Excited-state forces from the Bethe-Salpeter equation

Premises and notation

I want the force on the nuclei of a system that carries one electron-hole excitation, written with the eigenvector of the Bethe-Salpeter equation (BSE) at a single geometry. I use atomic units: energies in hartree, lengths in bohr, forces in hartree/bohr. The nuclei are clamped, R is one nuclear coordinate, and ∂ stands for d/dR.

The ground state is a closed shell of energy E_gs(R). The quasiparticles are orthonormal eigenfunctions φ_n, with energies E_n, of a Hermitian, spin-independent Hamiltonian h(R). I keep a finite set of occupied (valence) orbitals v and a finite set of empty (conduction) orbitals c. The screened interaction W(r,r′) in the BSE is static, real and symmetric. I take all these quantities to be differentiable in R. I write

(mn|W|pq) = ∬ φ_m*(r) φ_n(r) W(r,r′) φ_p*(r′) φ_q(r′) d³r d³r′,

and (mn|pq) for the same integral with the bare interaction 1/|r − r′|. In the Tamm-Dancoff approximation, which I adopt throughout, the BSE is the Hermitian eigenvalue problem

H A = Ω A,  H = D + K,  A†A = 1,  (1)

for the amplitudes A_vc, with

D(vc,v′c′) = (E_c − E_v) δ_vv′ δ_cc′,
K(vc,v′c′) = κ (cv|v′c′) − (cc′|W|v′v).  (2)

Here κ = 2 for a singlet and κ = 0 for a triplet. I follow an eigenvalue Ω that is nondegenerate for the given κ, and I define the energy of the excited state as E_gs + Ω.

Problem 1. The slope of the excitation energy

Find ∂Ω and the force in the excited state without calculating ∂A.

Solution. I differentiate Ω = A†HA:

∂Ω = (∂A)†HA + A†H(∂A) + A†(∂H)A.

Since HA = ΩA and A†H = ΩA†, the first two terms add up to Ω ∂(A†A), which vanishes because the norm is fixed. The eigenvalue is thus stationary against the change of its eigenvector. The matrix D is diagonal at every R, so the third term gives

∂Ω = Σ_vc |A_vc|² (∂E_c − ∂E_v) + A†(∂K)A.  (3)

The force is minus the slope of the total energy:

F = F_gs − ∂Ω,  F_gs = −∂E_gs.  (4)

A positive F pushes towards larger R. In (3), ∂K is the derivative of the matrix elements (2), so it contains the change of the four orbitals in each element as well as the change of W.

Problem 2. How the orbitals move

Relate the change of the orbitals to the electron-phonon elements g_mn = ⟨φ_m|∂h|φ_n⟩. These are defined per unit displacement, and ∂h is the total derivative of h, including that of its self-energy.

Solution. I define U_mn = ⟨φ_m|∂φ_n⟩. Differentiating ⟨φ_m|φ_n⟩ = δ_mn gives U_nm* = −U_mn, so U is anti-Hermitian, while g is Hermitian. Next I differentiate hφ_n = E_n φ_n and project on φ_m:

g_mn + E_m U_mn = δ_mn ∂E_n + E_n U_mn,

or

g_mn = δ_mn ∂E_n + (E_n − E_m) U_mn.  (5)

The diagonal elements of g are the level slopes, and the off-diagonal elements drive the mixing of the orbitals. I split the change of each orbital into a rotation within its own set, valence or conduction, and a remainder η_n orthogonal to that set:

∂φ_n = Σ_m φ_m U_mn + η_n,  m in the set of n.  (6)

For a valence orbital, η_n holds the admixture of conduction orbitals and of all functions that I did not keep; for a conduction orbital the roles are exchanged. By (5), the component of η_n along an outside eigenfunction φ_m of different energy is g_mn/(E_n − E_m). Hence η_n vanishes if the set is separated in energy from the rest of the spectrum and ∂h does not couple it to that rest.

Problem 3. The three parts of the kernel derivative

Sort ∂K into the contributions of the rotations, of the screening and of the remainders η_n.

Solution. Both terms of (2) contain the orbitals in the combination φ_c* φ_v for the row and φ_c′ φ_v′* for the column. So K is the matrix of an operator between the pair functions Φ_vc = φ_c(r_e) φ_v*(r_h), where r_e and r_h are the positions of electron and hole. The rotations in (6) change Φ_v′c′ by Σ_vc Φ_vc X(vc,v′c′), with

X(vc,v′c′) = δ_vv′ U_cc′ + δ_cc′ U_vv′*.  (7)

The hole brings the complex conjugate because its orbital enters Φ conjugated. Since U is anti-Hermitian, X† = −X. Rotating the column functions changes K by KX, and rotating the row functions changes it by X†K = −XK. The product rule then gives

∂K = [K,X] + Y + Z.  (8)

The matrix Y is the change of the screening at fixed orbitals,

Y(vc,v′c′) = −(cc′|∂W|v′v).

The exchange term does not contribute to Y, because the bare interaction does not depend on R. The matrix Z is the sum of the four terms obtained from (2) by replacing one orbital at a time by its remainder η.

Problem 4. Absorbing the rotations

Eliminate the commutator in (8) and express ∂Ω through the elements g.

Solution. For an eigenvector of H,

A†[H,X]A = Ω A†XA − A†XA Ω = 0.

With K = H − D this means A†[K,X]A = −A†[D,X]A, and the kernel has dropped out of the rotation term. Because D is diagonal, (7) gives

[D,X](vc,v′c′) = δ_vv′ (E_c − E_c′) U_cc′ + δ_cc′ (E_v′ − E_v) U_vv′*.

I read both products off (5), taking the complex conjugate for the second and using g_vv′* = g_v′v:

(E_c − E_c′) U_cc′ = δ_cc′ ∂E_c − g_cc′,
(E_v′ − E_v) U_vv′* = g_v′v − δ_vv′ ∂E_v.

The level slopes in these two lines make up ∂D, so

∂D − [D,X] = Γ,  Γ(vc,v′c′) = δ_vv′ g_cc′ − δ_cc′ g_v′v.

The first term of (3) is A†(∂D)A. Inserting (8) into (3), I obtain

∂Ω = A†ΓA + A†(Y + Z)A,  (9)

A†ΓA = Σ_vcc′ A_vc* A_vc′ g_cc′ − Σ_vv′c A_vc* A_v′c g_v′v.  (10)

If W is held fixed (Y = 0) and the orbitals rotate within their own sets (Z = 0), the force (4) reduces to the electron-phonon form

F_ep = F_gs − Σ_vcc′ A_vc* A_vc′ g_cc′ + Σ_vv′c A_vc* A_v′c g_v′v.  (11)

Without these two premises the force is F = F_ep − A†(Y + Z)A.

The diagonal terms of (10) reproduce the level slopes in (3), and its off-diagonal terms equal A†[K,X]A. Fixing W therefore does not fix the matrix K. Adding a constant times the unit matrix to g adds the same amount to both sums in (10), because A is normalised, so a common shift of all levels exerts no force through Ω.

Problem 5. A model in which both premises hold

Take two valence and two conduction levels with h(R) = h(0) + R g in a fixed basis, and let g have no elements between the two sets. Let the operator behind K be independent of R. All parameters are assumed. At R = 0 the valence levels are −0.1 and 0 hartree, the conduction levels are 0.4 and 0.6 hartree, and every element of K equals −b, with b = 0.05 hartree. In hartree/bohr, the valence block of g has g₁₁ = 0.1, g₂₂ = 0.2 and g₁₂ = g₂₁ = 0.05; the conduction block has g₁₁ = −0.2, g₂₂ = 0.1 and g₁₂ = g₂₁ = 0.15. Find the slope of the lowest Ω at R = 0 from (3) and from (10).

Solution. Equation (1) reads (E_c − E_v − Ω) A_vc = b Σ_v′c′ A_v′c′. So A_vc is proportional to 1/(E_c − E_v − Ω), and Ω is the lowest root of

b Σ_vc 1/(E_c − E_v − Ω) = 1,

which is Ω = 0.2939 hartree. The level slopes contribute -0.3382 hartree/bohr to (3).

For the kernel term I diagonalise both blocks of h at R = ±0.0001 bohr by a rotation through the angle θ with tan 2θ = 2h₁₂/(h₁₁ − h₂₂). I transform K to the rotated orbitals and take the central difference. This gives A†(∂K)A = 0.0577 hartree/bohr, and the two terms of (3) add up to -0.2805 hartree/bohr.

Equation (10) needs no displaced geometry. Its electron sum is -0.0618 and its hole sum is 0.2187, and their difference is -0.2805 hartree/bohr. The central difference of the eigenvalue itself is -0.2805 hartree/bohr. The three routes agree, and the whole kernel term of this model is carried by the off-diagonal elements of g.

Problem 6. H₂ in a minimal basis

Put two protons α and β a distance R apart, with their midpoint at the origin. On each put one normalised Gaussian, f = (2a/π)^(3/4) exp(−a x²), where x is the distance from that proton. The exponent a = 0.4 bohr⁻² is an assumed parameter, the same at every R, so all numbers below belong to this model. Find the restricted Hartree-Fock quantities as functions of R.

Solution. The overlap of the two functions is s = exp(−aR²/2). Inversion symmetry fixes the orbitals:

φ₁ = (f_α + f_β)/√(2(1 + s)),  φ₂ = (f_α − f_β)/√(2(1 − s)).

The even orbital φ₁ is the doubly occupied orbital v, and the odd orbital φ₂ is the empty orbital c.

By the Gaussian product theorem, f_α² and f_β² are unit Gaussian charges of exponent 2a on the protons, and f_α f_β is s times such a charge at the midpoint. The potential of one such charge at distance x, and the interaction of two of them whose centres are x apart, are

V(x) = erf(√(2a) x)/x,  V(0) = 2√(2a/π),
C(x) = erf(√a x)/x,  C(0) = 2√(a/π).

The kinetic energy is 3a/2 on one site and (a/2)(3 − aR²)s between the sites. Adding the attraction to both protons, I get the one-electron elements

t_αα = 3a/2 − V(0) − V(R),
t_αβ = s [(a/2)(3 − aR²) − 2·V(R/2)],

and for the two orbitals t₁ = (t_αα + t_αβ)/(1 + s) and t₂ = (t_αα − t_αβ)/(1 − s).

Expanding the orbital products in the three Gaussian charges gives the two-electron integrals

J₁ = (vv|vv) = [C(0) + C(R) + 4s C(R/2) + 2s² C(0)]/[2(1 + s)²],
J = (cc|vv) = [C(0) + C(R) − 2s² C(0)]/[2(1 − s²)],
k = (cv|vc) = [C(0) − C(R)]/[2(1 − s²)].

The last two add up to a constant:

J + k = C(0).  (12)

The Hartree-Fock levels, their gap and the total energy are

ε₁ = t₁ + J₁,  ε₂ = t₂ + 2·J − k,  Δ = ε₂ − ε₁,
E_HF = 2t₁ + J₁ + 1/R.

Problem 7. Screening, quasiparticles and excitation energies of H₂

Screen the interaction in the random-phase approximation (RPA) built on the Hartree-Fock levels. Take the quasiparticle energies from one-shot GW, and take E_gs as E_HF plus the direct RPA correlation energy. Find the singlet and triplet excitation energies.

Solution. There is one transition, with density ρ = φ₁φ₂ and Coulomb self-interaction k. Summed over both spins, the independent-particle polarisability is p₀(ω) ρ(r) ρ(r′), with p₀ = 4Δ/(ω² − Δ²). The RPA series is geometric and replaces p₀ by p₀/(1 − k p₀). Writing w(r) for the Coulomb potential of ρ, I have

W(r,r′;ω) = 1/|r − r′| + 4Δ w(r) w(r′)/(ω² − ω_p²),  (13)

with ω_p = √(Δ² + 4Δk). The correlation energy is the integral along the imaginary frequency axis

E_corr = (1/2π) ∫₀^∞ [ln(1 − k p₀(iν)) + k p₀(iν)] dν = (ω_p − Δ − 2k)/2,

and E_gs = E_HF + E_corr.

The potential w is odd. Its integral with φ₁² or φ₂² is zero, and its integral with φ₁φ₂ is k. The pole of (13) at ω_p has the residue (2Δ/ω_p) w(r) w(r′), so it couples φ₁ to φ₂ with the strength M² = 2Δk²/ω_p. In the GW self-energy an occupied orbital contributes a pole at its level minus ω_p, and an empty orbital a pole at its level plus ω_p. The correlation parts are therefore

σ₁(ω) = M²/(ω − ε₂ − ω_p),  σ₂(ω) = M²/(ω − ε₁ + ω_p),

and the off-diagonal element vanishes by parity. With E₁ = ε₁ − ξ and E₂ = ε₂ + ξ, both quasiparticle equations E_n = ε_n + σ_n(E_n) become ξ(ξ + Δ + ω_p) = M². I take the root that vanishes with M. The gap E₂ − E₁ = Δ + 2ξ is then

E_gap = Q − ω_p,  Q = √((Δ + ω_p)² + 4M²).  (14)

The Hermitian Hamiltonian required by my premises is h = E₁|φ₁⟩⟨φ₁| + E₂|φ₂⟩⟨φ₂|.

The BSE has a single pair vc, so A = 1. In the direct term the screening part of (13), taken at ω = 0, is integrated with φ₂² and φ₁² and vanishes. Thus (cc|W|vv) = J and K = κk − J. With (12),

Ω = E_gap − C(0) + (κ + 1) k.  (15)

I evaluate this for the triplet (T) and the singlet (S), with R in bohr and energies in hartree:

R      E_gs      E_gap     k        Ω_T      Ω_S
1.0    -0.8803    1.2093    0.1285    0.6241    0.8812
1.5    -0.9951    1.0096    0.1405    0.4365    0.7175
2.0    -0.9629    0.8336    0.1569    0.2769    0.5907
2.5    -0.9036    0.6970    0.1764    0.1597    0.5124
3.0    -0.8440    0.5911    0.1967    0.0742    0.4677

Both excitation energies are positive at each of these lengths, and the triplet lies 2k below the singlet.

Problem 8. Singlet and triplet forces in H₂ versus bond length

Identify Γ, Y and Z for this model. Find the two forces along the bond and compare them with the electron-phonon form (11).

Solution. Each set holds one real, normalised orbital, so U₁₁ = U₂₂ = 0 and X = 0. By (5), Γ = g₂₂ − g₁₁ = ∂E_gap, the same for both spin states.

The static screening part of (13) is a number times w(r) w(r′). Every term of its derivative keeps at least one undifferentiated factor w, which is integrated with φ₁² or φ₂² and gives zero. Hence Y = 0, although W changes with R.

The remainders do not vanish: with U₁₁ = U₂₂ = 0, (6) gives η_n = ∂φ_n. The stretch preserves parity, so ∂φ₁ is orthogonal to φ₂ and ∂φ₂ to φ₁. Both remainders therefore lie outside the span of the two Gaussians, which travel with the protons. By (8) and (12), the whole kernel derivative is

Z = ∂K = (κ + 1) ∂k.

To evaluate the slopes I use ∂s = −aRs and

dC/dx = [C(0) exp(−ax²) − C(x)]/x,
dV/dx = [V(0) exp(−2ax²) − V(x)]/x.

These give

∂k = [(C(R) − s² C(0))/R − 4aR s² k]/[2(1 − s²)],

and they give ∂Δ and ∂E_HF term by term from the expressions of Problem 6. The chain rule carries these three slopes through the RPA and through (14):

∂ω_p = [(Δ + 2k) ∂Δ + 2Δ ∂k]/ω_p,
∂(M²) = M² (2 ∂k/k + ∂Δ/Δ − ∂ω_p/ω_p),
∂E_gap = [(Δ + ω_p)(∂Δ + ∂ω_p) + 2 ∂(M²)]/Q − ∂ω_p,
F_gs = −∂E_HF − (∂ω_p − ∂Δ − 2 ∂k)/2.

Equations (4), (9) and (11) now become

F_ep = F_gs − ∂E_gap,  F_T = F_ep − ∂k,  F_S = F_ep − 3 ∂k.  (16)

With R in bohr and all other columns in hartree/bohr, I find:

R      F_gs      ∂E_gap     ∂k       F_ep     F_T      F_S
1.0    0.5765    -0.3924    0.0192    0.9689    0.9497    0.9112
1.5    0.0138    -0.3873    0.0287    0.4011    0.3725    0.3152
2.0    -0.1088    -0.3121    0.0364    0.2033    0.1668    0.0939
2.5    -0.1215    -0.2383    0.0406    0.1167    0.0761    -0.0052
3.0    -0.1163    -0.1888    0.0401    0.0725    0.0324    -0.0478

As a check I take central differences of E_gs + Ω at R = 2.0 bohr. They give the forces 0.1668 hartree/bohr for the triplet and 0.0939 hartree/bohr for the singlet, in agreement with (16).

At each tabulated length the gap falls as the bond stretches, so moving an electron from φ₁ to φ₂ adds an outward force. The slope ∂k is positive at each of them, so the kernel adds an inward force, three times as large for the singlet as for the triplet. The two states differ by F_S − F_T = −2 ∂k, a difference that (11) cannot produce here because Γ is the same for both.

The ground state of the model has its minimum at R = 1.53 bohr. There F_gs = 0, and a vertical excitation leaves the force −∂Ω, which is 0.355 hartree/bohr for the triplet and 0.296 hartree/bohr for the singlet. The electron-phonon form gives 0.384 hartree/bohr for both, too large by 8.2 percent and 30 percent respectively.

The triplet force and F_ep are repulsive at all five tabulated lengths. The singlet force changes from repulsive to attractive at R = 2.46 bohr, where the singlet energy has a minimum. At that length F_ep still pushes outward with 0.121 hartree/bohr, and the singlet is held in equilibrium by the kernel term Z = 3 ∂k, which cancels it.

The plot below compares, on a logarithmic scale and for a = 0.4 bohr⁻², the outward force F_ep at the five tabulated lengths with the inward kernel terms ∂k and 3 ∂k that (16) subtracts from it. As the bond stretches, F_ep falls steeply, while the kernel terms grow and level off. F_ep drops below the singlet term at R = 2.46 bohr but stays above the triplet term at all five lengths.

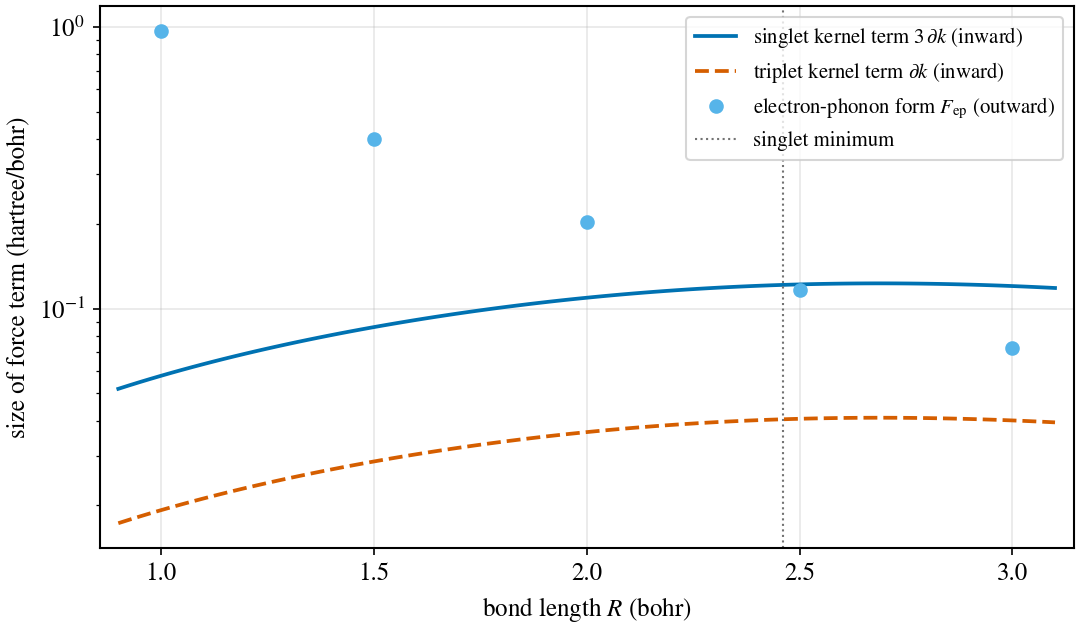

